# Where an insulator stops charging under an electron beam

An isolated insulating film under an electron beam gains or loses charge until equally many electrons arrive and leave. The seven problems below derive the surface potential at which this happens, show that it is stable, test its premises, and apply it to a model polyimide film.

**Conventions.** The elementary charge is $e>0$. Potentials are measured from the grounded chamber, and the conducting substrate under the film is grounded too. The beam energy $E_0$ is the kinetic energy of a beam electron where the potential is zero. Contact potential differences are set to zero. The film surface has the uniform potential $V_s$. The landing beam has a constant current density of magnitude $j>0$, at normal incidence. The total yield $\sigma$ is the number of electrons emitted per landing electron, with secondary and backscattered electrons both counted. It depends on the landing energy $E$ alone and is a smooth function of it.

## Problem 1: From beam current to surface potential

The film stores a charge $q$ per area, with $q=cV_s$ and a constant capacitance per area $c>0$. There is no leakage, and every emitted electron escapes to the chamber. Find the landing energy and the equation of motion of $V_s$.

**Solution.** An electron at potential $V$ has the potential energy $-eV$. Energy conservation between the zero-potential region and the surface gives $E_0=E-eV_s$, so

$$E=E_0+eV_s. \tag{1}$$

A negative surface slows the beam and a positive one speeds it up.

Landing electrons bring the charge $-j$ per area and time. Emitted electrons carry away negative charge, which adds $+\sigma j$. The sum is $dq/dt=j(\sigma-1)$, and with $q=cV_s$

$$c\,\frac{dV_s}{dt}=j\,[\sigma(E_0+eV_s)-1]. \tag{2}$$

By (1), $dE/dt=e\,dV_s/dt$. The same law for the landing energy is therefore

$$\frac{dE}{dt}=\frac{ej}{c}\,[\sigma(E)-1]. \tag{3}$$

A yield below one drives the surface negative and lowers the landing energy. A yield above one does the opposite.

## Problem 2: The stationary potentials

Let the yield equal one at two landing energies $E_1<E_2$. It exceeds one between them and lies below one for $0<E<E_1$ and for $E>E_2$. Find the stationary surface potentials. Then show that the model yield

$$\sigma(E)=\frac{(E_1+E_2)\,E}{E^2+E_1E_2} \tag{4}$$

has these properties, and find its maximum.

**Solution.** By (2), the potential is stationary when $\sigma(E)=1$, that is, at $E=E_1$ or $E=E_2$. Equation (1) turns these landing energies into potentials:

$$V_1=-\frac{E_0-E_1}{e},\qquad V_2=-\frac{E_0-E_2}{e}. \tag{5}$$

The capacitance and the current density have dropped out, and so has the shape of the yield curve between its crossovers.

For the model yield, subtraction from one and factoring give

$$1-\sigma(E)=\frac{(E-E_1)(E-E_2)}{E^2+E_1E_2}. \tag{6}$$

The denominator is positive. The numerator is negative between the crossovers and positive outside them, as required. The derivative of (4) is

$$\sigma'(E)=\frac{(E_1+E_2)(E_1E_2-E^2)}{(E^2+E_1E_2)^2}. \tag{7}$$

So the yield rises up to $E=\sqrt{E_1E_2}$ and falls beyond it. Its maximum is

$$\sigma_{\max}=\frac{E_1+E_2}{2\sqrt{E_1E_2}}.$$

The model film used from here on stands for a polyimide layer. Its crossovers are assumed to be $E_1$ = 50 eV and $E_2$ = 800 eV. The maximum yield is then 2.12, at a landing energy of 200 eV.

## Problem 3: Which crossover holds the surface?

Displace the surface slightly from each stationary potential and follow the displacement. Find the relaxation time at the stable point.

**Solution.** Put $V_s=V_i+\eta$, where $i$ is 1 or 2. The landing energy is then $E_i+e\eta$. To first order in $\eta$ the yield is $1+\sigma'(E_i)\,e\eta$, and (2) becomes

$$c\,\frac{d\eta}{dt}=j\,e\,\sigma'(E_i)\,\eta .$$

The displacement grows exponentially for a positive slope and decays for a negative one. Equation (7) gives the two slopes:

$$\sigma'(E_1)=\frac{E_2-E_1}{E_1(E_1+E_2)}>0,\qquad \sigma'(E_2)=-\frac{E_2-E_1}{E_2(E_1+E_2)}<0.$$

The first crossover is unstable and the second is stable. The feedback at $E_2$ can be read off directly. If the surface becomes too negative, electrons land below $E_2$, the yield exceeds one, and the surface loses electrons. If it is not negative enough, electrons land above $E_2$, the yield is below one, and the surface gains electrons.

The yield curve rises through one at the unstable crossover and falls through one at the stable crossover. Plotted is the model yield (4) against the landing energy, on a logarithmic energy axis, with the crossovers fixed at $E_1$ = 50 eV and $E_2$ = 800 eV.

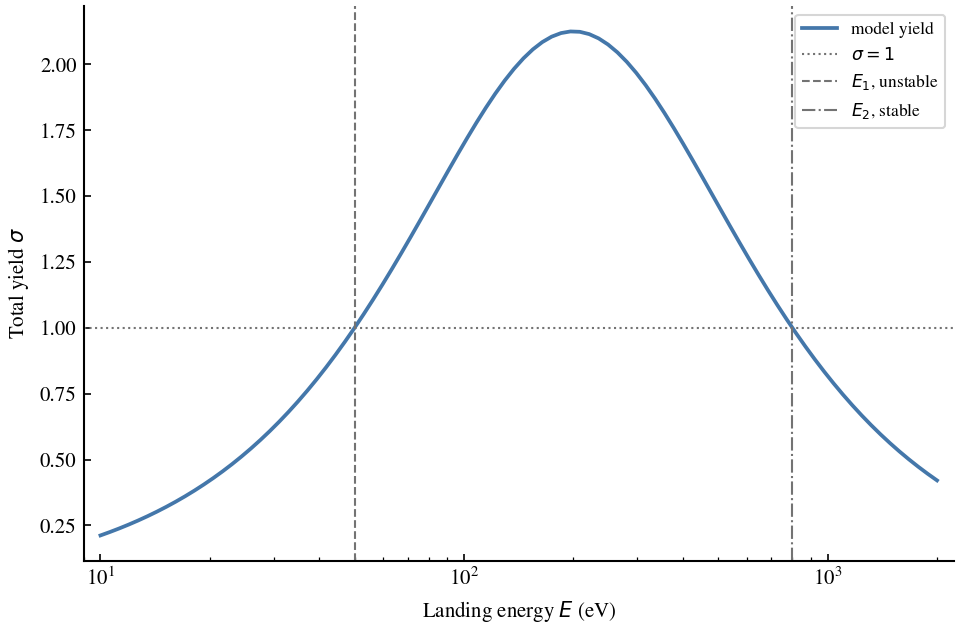

The displacement at $E_2$ decays as $e^{-t/\tau}$, with

$$\tau=\frac{c}{j\,e\,|\sigma'(E_2)|}=\frac{c}{ej}\,\frac{E_2(E_1+E_2)}{E_2-E_1}. \tag{8}$$

The first form holds for any yield curve with a negative slope at $E_2$. The second belongs to the model yield.

## Problem 4: Does an uncharged surface get there?

Local stability says nothing about a start far away. Let the surface be uncharged at $t=0$ and let $E_0>E_2$. Show that $V_s$ tends to $V_2$, and find the time needed to reach a given landing energy in the model.

**Solution.** The landing energy starts at $E_0$. The yield is below one for $E_2<E\le E_0$, so by (3) the landing energy falls. It cannot cross $E_2$: the constant $E=E_2$ is itself a solution of (3), and two solutions of this equation with a smooth right-hand side cannot meet. A falling quantity with a lower bound has a limit. At this limit the rate in (3) must vanish, and the one point in the range $E_2\le E\le E_0$ where it does is $E_2$. Hence

$$V_s\to V_2=-\frac{E_0-E_2}{e}.$$

For the time, separate the variables in (3):

$$t(E)=\frac{c}{ej}\int_E^{E_0}\frac{dE'}{1-\sigma(E')}.$$

With (6), partial fractions turn the integrand into

$$\frac{1}{1-\sigma}=1+\frac{E_1+E_2}{E_2-E_1}\left[\frac{E_2}{E'-E_2}-\frac{E_1}{E'-E_1}\right].$$

Integration gives

$$t(E)=\frac{c}{ej}\left\{E_0-E+\frac{E_1+E_2}{E_2-E_1}\left[E_2\ln\frac{E_0-E_2}{E-E_2}-E_1\ln\frac{E_0-E_1}{E-E_1}\right]\right\}. \tag{9}$$

As $E\to E_2$ the first logarithm diverges, so the approach takes infinite time. The factor in front of this logarithm is the $\tau$ of (8), which ties the global solution to the local one.

A surface that is already charged can end elsewhere. If its initial landing energy lies between $E_1$ and $E_2$, the yield exceeds one and $E$ rises to $E_2$. If it lies below $E_1$, the yield is below one and $E$ falls to zero. The surface then has the potential $-E_0/e$, and the beam turns back in front of it. For surfaces that start at zero or negative potential, the condition for ending at $V_2$ is therefore $V_s(0)>V_1$.

## Problem 5: Do the emitted electrons escape?

A grounded plane faces the film at distance $D$, and the gap holds no space charge. Find the condition for an emitted electron to cross the gap. Then decide whether (5) also gives the final potential for a beam energy between $E_1$ and $E_2$, for which it predicts a positive surface.

**Solution.** The potential at height $z$ is $V(z)=V_s(1-z/D)$. Let $K_n$ be the part of the kinetic energy at emission that belongs to motion along the surface normal. The field is normal to the surface, so at height $z$ this part has become

$$K_n(z)=K_n+e\,[V(z)-V_s]=K_n-eV_s\,\frac{z}{D}.$$

For $V_s<0$ it grows with height, and every emitted electron crosses. At $V_s=0$ it stays constant, and every electron emitted with $K_n>0$ crosses. The escape premise of Problem 1 is thus met along the whole path from $V_s=0$ down to $V_2$ when $E_0>E_2$.

For $V_s>0$ an electron needs $K_n>eV_s$. Take an exponential distribution of $K_n$ with mean $w$, and let returning electrons stay on the film. The fraction that escapes is

$$\int_{eV_s}^{\infty}\frac{e^{-K_n/w}}{w}\,dK_n=e^{-eV_s/w},$$

where the $e$ carrying an exponent is the base of the natural logarithm. The stationary condition becomes

$$\sigma(E_0+eV_s)\,e^{-eV_s/w}=1.$$

Take a beam energy of 500 eV and an assumed mean $w$ = 5 eV. This beam energy lies above $\sqrt{E_1E_2}$, so both factors fall as $V_s$ rises, and there is a single positive root. It is $V_s$ = 1.90 V. Equation (5) would give 300 V, more than a hundred times as much. The surface stops charging because it pulls its own secondaries back, long before the landing energy reaches $E_2$. So the result $V_s=-(E_0-E_2)/e$ needs $E_0>E_2$.

## Problem 6: What does a small leakage do?

Let the film conduct a current density $gV_s$ to the substrate, with a constant conductance per area $g$. Find the shift of the stable potential to first order, for $E_0>E_2$.

**Solution.** Leakage removes the charge $gV_s$ per area and time, so (2) becomes

$$c\,\frac{dV_s}{dt}=j\,[\sigma(E_0+eV_s)-1]-gV_s .$$

At $V_s=V_2$ the bracket vanishes and the right-hand side is $-gV_2>0$. At $V_s=0$ it is $j[\sigma(E_0)-1]<0$. A stationary potential therefore lies between the two: leakage leaves the surface less negative. Put $V_s=V_2+\delta$ and expand the yield to first order:

$$-j\,e\,|\sigma'(E_2)|\,\delta-g(V_2+\delta)=0 .$$

Solving for the shift gives

$$\delta=\frac{g\,|V_2|}{g+j\,e\,|\sigma'(E_2)|}. \tag{10}$$

The premise "no leakage" now has a measure: $g$ must be small compared with $j\,e\,|\sigma'(E_2)|$. A lower beam current makes this harder to meet.

## Problem 7: The polyimide film under the beam

A beam of 1500 eV floods the initially uncharged model polyimide film. The crossovers are the assumed values of Problem 2. Further assumed parameters are a thickness $d$ = 10000 nm, a relative permittivity $\varepsilon_r$ = 3.5, a current density $j$ = 0.01 A/m² and, for the leakage check alone, a conductance $g$ = 10⁻⁸ A/(V m²). The stored charge is treated as a sheet on the surface, and the grounded plane above is so distant that $c=\varepsilon_0\varepsilon_r/d$. Find the final potential, the charging time, the field in the film and the effect of leakage.

**Solution.**

*Direction.* At the full beam energy the model yield is 0.557, which is below one. The surface charges negatively, at an initial rate of −1430 V/s.

*Final potential.* Since $E_0>E_2$, Problems 4 and 5 apply, and

$$V_s=-\frac{E_0-E_2}{e}$$

gives **−700 V**. Beam electrons then land with 800 eV instead of 1500 eV. The unstable potential $V_1$ lies at −1450 V, beyond the stable one, and the uncharged start is on the safe side of it.

*Uncertainty of the crossover.* The derivative of $V_s$ with respect to $E_2$ is $1/e$. If the assumed $E_2$ is uncertain by 50 eV either way, the final potential lies between −750 V and −650 V.

*Charging time.* The capacitance per area is 3.10 × 10⁻⁶ F/m², and (8) gives a relaxation time of 0.281 s. Equation (9) gives the times at which the surface has reached a fraction $f$ of its final potential:

| $f$ | $V_s$ (V) | Landing energy (eV) | Yield | Time (s) |
|---|---|---|---|---|
| 0.5 | −350 | 1150 | 0.717 | 0.298 |
| 0.9 | −630 | 870 | 0.928 | 0.832 |
| 0.99 | −693 | 807 | 0.992 | 1.50 |

The yield climbs towards one as the landing energy falls, and the charging slows down accordingly. Times scale as $1/j$, so the dose $jt$ for a given fraction does not depend on the current density. For the last row it is 9.35 × 10¹² electrons per cm². The charge stored at that moment is 1.34 × 10¹² electrons per cm², and the rest of the dose has been balanced by emission.

*Field.* The final potential drops across the film thickness, which gives a field of magnitude 7.00 × 10⁵ V/cm. The film has to hold this field without leakage or breakdown for the result to apply.

*Leakage.* With the assumed conductance, (10) gives a shift of 0.634 V towards zero. This is less than a hundredth of the final potential, so the leakage-free result stands for this model film.

*Consequence for the beam setting.* Within the premises used, each extra volt of accelerating voltage above $E_2/e$ makes the surface one volt more negative, while the final landing energy stays at $E_2$. Raising the beam energy therefore does not raise the final landing energy. As $E_0$ is lowered towards $E_2$, the final potential goes to zero.